\section*{Finding two sound speeds from the dark ring of a void}

A small void lies beneath a flat silicon wafer and is imaged through a coupling liquid with longitudinal waves. The sound speed $c_w$ of the liquid and the longitudinal speed $c_L$ of the wafer are unknown. Both follow from the way the image of the void changes as the lens is opened, because refraction at the flat surface limits the part of the aperture that reaches the void.

\subsection*{Data and questions}

The drive is a continuous tone at $f=100$ MHz. A stop sets the half-aperture angle $\theta$ of the lens, measured in the liquid from the wafer normal, and $s=\sin\theta$ is recorded. The lens is scanned sideways, and $r$ is the radius of the first dark ring around the void in the echo image. The values were made for this exercise and are rounded as data are.

\begin{center}
\begin{tabular}{c|ccccccc}
$i$ & 1 & 2 & 3 & 4 & 5 & 6 & 7\\ \hline
$s_i$ & 0.08 & 0.10 & 0.12 & 0.15 & 0.25 & 0.35 & 0.50\\
$r_i$ ($\mu$m) & 115 & 91 & 76 & 61 & 52 & 51 & 52
\end{tabular}
\end{center}

Three independent errors of zero mean are specified:
\begin{itemize}
\item each radius has its own random error, rounding included, with standard uncertainty $u=1$ $\mu$m;
\item all radii share a scale error of the scanning stage, with relative standard uncertainty $u_\eta=0.005$;
\item all recorded sines share a scale error, with relative standard uncertainty $u_\varepsilon=0.01$.
\end{itemize}
The frequency is taken as free of error.

\begin{enumerate}
\item Which readings are limited by the stop, and which by refraction?
\item What are $c_w$, $c_L$ and the largest useful value of $s$?
\item What are their standard uncertainties?
\item What frequency does a dark-ring radius of 25 $\mu$m require?
\end{enumerate}

\subsection*{Premises of the model}

The wafer and the material around the void form one continuous, lossless, isotropic solid. For silicon, the compiled elastic constants (Oses 2018) give $2C_{44}/(C_{11}-C_{12})=1.56$, whereas isotropy requires 1. The inferred $c_L$ is therefore a parameter of the isotropic model, not a speed of silicon along a named crystal axis.

The longitudinal displacement is the gradient of a potential $\phi$. The void is treated as a point that responds to the dilatation $\nabla^2\phi$ and re-emits in proportion to it. Longitudinal waves that decay with depth are assigned zero amplitude at the void. For every stop, the lens is corrected so that the propagating longitudinal waves arrive with equal phase at the focus and with equal potential amplitude per unit area of transverse wavenumber. This defines a uniformly filled pupil.

\subsection*{From the aperture to the dark ring}

Let $\omega=2\pi f$, and let $q$ be the magnitude of the transverse wavenumber. The flat surface conserves the transverse wavenumber, so a wave at angle $\theta'$ in the liquid and $\theta_L$ in the wafer satisfies Snell's law,
\begin{equation}
q=\frac{\omega\sin\theta'}{c_w}=\frac{\omega\sin\theta_L}{c_L}.
\end{equation}
The vertical wavenumber in the solid is
\begin{equation}
k_z=\sqrt{\frac{\omega^2}{c_L^2}-q^2}.
\end{equation}
It is real and positive for $q<\omega/c_L$, which means $\sin\theta'<c_w/c_L$ in the liquid. The stop imposes the separate condition $q\le\omega s/c_w$. The pupil is thus a disc of radius
\begin{equation}
K=\min\left(\frac{\omega s}{c_w},\frac{\omega}{c_L}\right).
\label{eq:K}
\end{equation}

At lateral distance $\rho$ from the focus, the sum of the plane waves is, up to a constant factor,
\begin{equation}
h(\rho)=\int_{|\mathbf q|<K}\frac{d^2q}{(2\pi)^2}\,e^{i\mathbf q\cdot\boldsymbol\rho}
=\frac{1}{2\pi}\int_0^K qJ_0(q\rho)\,dq
=\frac{K J_1(K\rho)}{2\pi\rho}.
\end{equation}
The angular integral gives $2\pi J_0(q\rho)$, and the radial one follows from $d[xJ_1(x)]/dx=xJ_0(x)$.

In the solid $\nabla^2\phi=-(\omega/c_L)^2\phi$, so the void is driven in proportion to $h$. By acoustic reciprocity, the same lens receives the re-emitted wave with the same weight $h$. The echo amplitude is proportional to $h^2$, and its first zero lies at the same radius as the first zero of the one-way response $h$.

The first positive zero of $J_1$ is $j=3.8317$. Hence $r=j/K$, and with $a=j/(2\pi)=0.6098$,
\begin{equation}
r=\max\left(\frac{b}{s},P\right),\qquad
b=\frac{a c_w}{f},\qquad P=\frac{a c_L}{f}.
\label{eq:model}
\end{equation}
The one-way Rayleigh radius therefore obeys
\begin{equation}
r\ge \frac{a c_L}{f}\approx 0.61\,\frac{c_L}{f}
\label{eq:bound}
\end{equation}
for every lens aperture, with equality once $s\ge S=c_w/c_L$. The uniform pupil is a necessary premise. A thin ring of wavenumbers at $q=K$ gives $h\propto J_0(K\rho)$, whose first zero is at $2.405/K$, inside that of the filled disc.

\subsection*{Question 1: sorting the readings}

Equation~\eqref{eq:model} has two branches. While the stop limits the pupil, the product $s r$ equals $b$. Once refraction limits it, $r$ equals $P$. The branches are ordered in $s$, so two comparisons fix the division.

Suppose reading 4 were on the refraction branch. Readings 5 to 7 would then be on it too, and $r_4$ would agree with their mean. The difference is 9.33 $\mu$m. Its standard uncertainty is $u\sqrt{1+1/3}$, so the difference amounts to 8.1 standard uncertainties.

Suppose instead that reading 5 were on the stop branch. Readings 1 to 4 would then be on it too, and $s_5r_5=13$ $\mu$m would agree with the value of $b$ fitted to them, which is 9.15 $\mu$m by the formula below. This difference amounts to 15 standard uncertainties. The shared scale errors multiply both sides of each comparison alike and cannot remove the disagreement.

Both suppositions are rejected. Readings 1 to 4 are limited by the stop, and readings 5 to 7 by refraction.

\subsection*{Question 2: the parameters}

With equal random uncertainties, least squares minimises
\begin{equation}
Q=\sum_{i=1}^{4}\left(r_i-\frac{b}{s_i}\right)^2+\sum_{i=5}^{7}(r_i-P)^2 .
\end{equation}
Setting $\partial Q/\partial b$ and $\partial Q/\partial P$ to zero gives
\begin{equation}
\hat b=\frac{1}{X}\sum_{i=1}^{4}\frac{r_i}{s_i},\qquad
X=\sum_{i=1}^{4}\frac{1}{s_i^2},\qquad
\hat P=\frac{r_5+r_6+r_7}{3}.
\label{eq:fit}
\end{equation}
The data yield $\hat b=9.15$ $\mu$m and $\hat P=51.7$ $\mu$m. Inverting the definitions in \eqref{eq:model},
\begin{equation}
\hat c_w=\frac{f\hat b}{a}=1.501\ \mathrm{km/s},\qquad
\hat c_L=\frac{f\hat P}{a}=8.47\ \mathrm{km/s}.
\end{equation}
The largest useful sine is
\begin{equation}
\hat S=\frac{\hat c_w}{\hat c_L}=\frac{\hat b}{\hat P}=0.177,
\end{equation}
which corresponds to a half-angle of 10.2 degrees in the liquid. It lies between $s_4$ and $s_5$, in agreement with the sorting.

The dark-ring radius $r$ is plotted against the recorded sine $s$ at $f=100$ MHz, with the readings, the fitted model and the stop law $\hat b/s$ continued beyond $\hat S$. The radius in the fitted model falls with the stop law up to $\hat S$ and then stays at $\hat P$, close to the last three readings, while the continued stop law drops well below them.

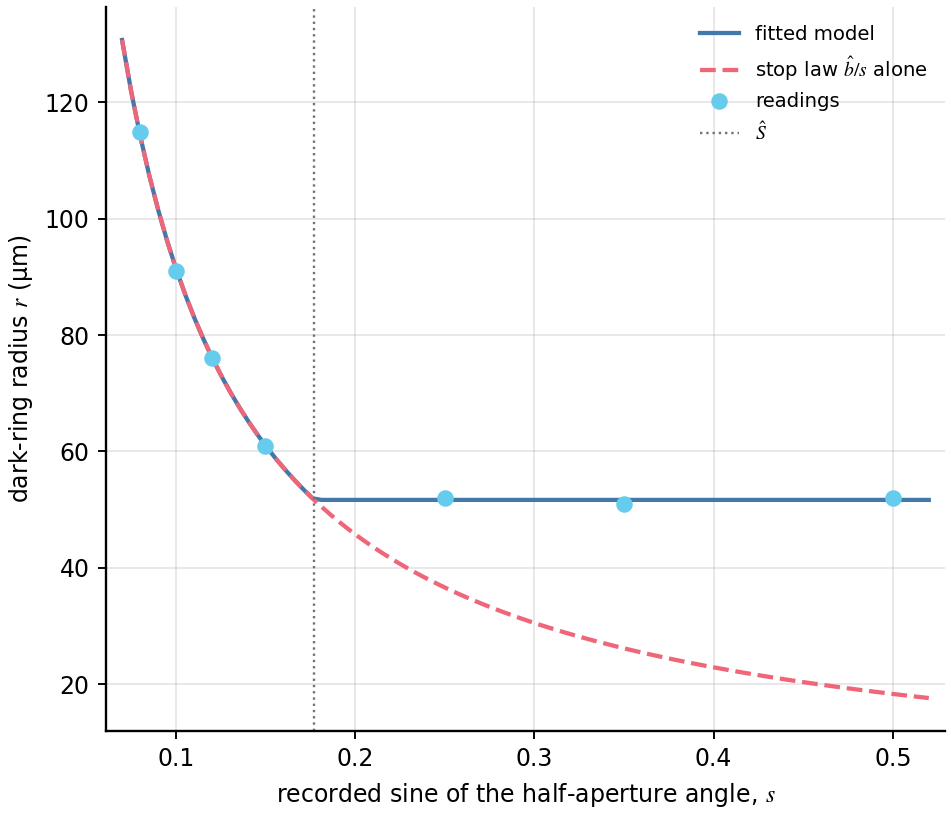

The fit leaves $Q/u^2=1.37$. Seven readings and two fitted parameters leave 5 degrees of freedom, which is the expected value of $Q/u^2$ for independent random errors of standard deviation $u$. The scatter gives no reason to enlarge $u$.

\subsection*{Question 3: how the errors carry through}

Let $e_i$ be the random error of reading $i$. Let the recorded radii be $(1+\eta)$ times the true ones plus $e_i$, and let the recorded sines be $(1+\varepsilon)$ times the true ones. On the stop branch this means
\begin{equation}
r_i=(1+\eta)(1+\varepsilon)\frac{b}{s_i}+e_i ,
\end{equation}
with $s_i$ the recorded sine. Insertion into \eqref{eq:fit} gives
\begin{equation}
\hat b=(1+\eta)(1+\varepsilon)b+\frac{1}{X}\sum_{i=1}^{4}\frac{e_i}{s_i},\qquad
\hat P=(1+\eta)P+\frac{e_5+e_6+e_7}{3}.
\end{equation}
The random terms have variances $u^2/X$ and $u^2/3$. Their relative standard uncertainties are
\begin{equation}
\beta=\frac{u}{\hat b\sqrt X}=0.00568,\qquad
\pi_P=\frac{u}{\hat P\sqrt3}=0.0112.
\end{equation}
To first order in the errors,
\begin{equation}
\left(\frac{u(c_w)}{c_w}\right)^2=\beta^2+u_\eta^2+u_\varepsilon^2,\qquad
\left(\frac{u(c_L)}{c_L}\right)^2=\pi_P^2+u_\eta^2 .
\end{equation}
The error of the sines does not enter $c_L$, because beyond $S$ the radius no longer depends on the stop. The results are
\begin{equation}
c_w=(1.501\pm 0.019)\ \mathrm{km/s},\qquad
c_L=(8.47\pm 0.10)\ \mathrm{km/s}.
\end{equation}

The two speeds share the stage error, so their relative errors have covariance $u_\eta^2$. For the ratio $S$ this covariance is subtracted twice:
\begin{equation}
\left(\frac{u(S)}{S}\right)^2
=(\beta^2+u_\eta^2+u_\varepsilon^2)+(\pi_P^2+u_\eta^2)-2u_\eta^2
=\beta^2+\pi_P^2+u_\varepsilon^2 .
\end{equation}
The stage error cancels, and $S=0.177\pm0.003$. Treating the speeds as independent would give a relative uncertainty of 0.0175 instead of 0.0160.

The formulas also show what repetition can achieve. With $n$ readings beyond $S$, the random part of $u(c_L)/c_L$ is $u/(\hat P\sqrt n)$, while the stage part stays at $u_\eta$. The random part falls to the stage part or below when
\begin{equation}
n\ge\left(\frac{u}{u_\eta\hat P}\right)^2,
\end{equation}
which takes $n=15$ readings. Even for $n\to\infty$, the relative uncertainty of $c_L$ remains $u_\eta$, so further progress requires a better calibration of the stage.

\subsection*{Question 4: resolution by frequency}

If the stop law $b/s$ were continued to $s_7=0.50$, it would predict a radius of 18.3 $\mu$m. The reading is 52 $\mu$m. Opening the lens from $S$ to $s_7$ adds angles whose longitudinal waves do not propagate in the wafer, and the ring does not shrink.

The remaining control in \eqref{eq:bound} is the frequency. For a target radius $r_t=25$ $\mu$m and speeds that do not depend on frequency,
\begin{equation}
f_t\ge\frac{a c_L}{r_t}=f\,\frac{\hat P}{r_t}=207\ \mathrm{MHz}.
\end{equation}
This limit is proportional to $c_L$ and has the same relative uncertainty, which amounts to 2.5 MHz. The target is reached at the limiting frequency with any stop $s\ge S$. Since $S$ is a ratio of speeds, the useful aperture is the same at both frequencies.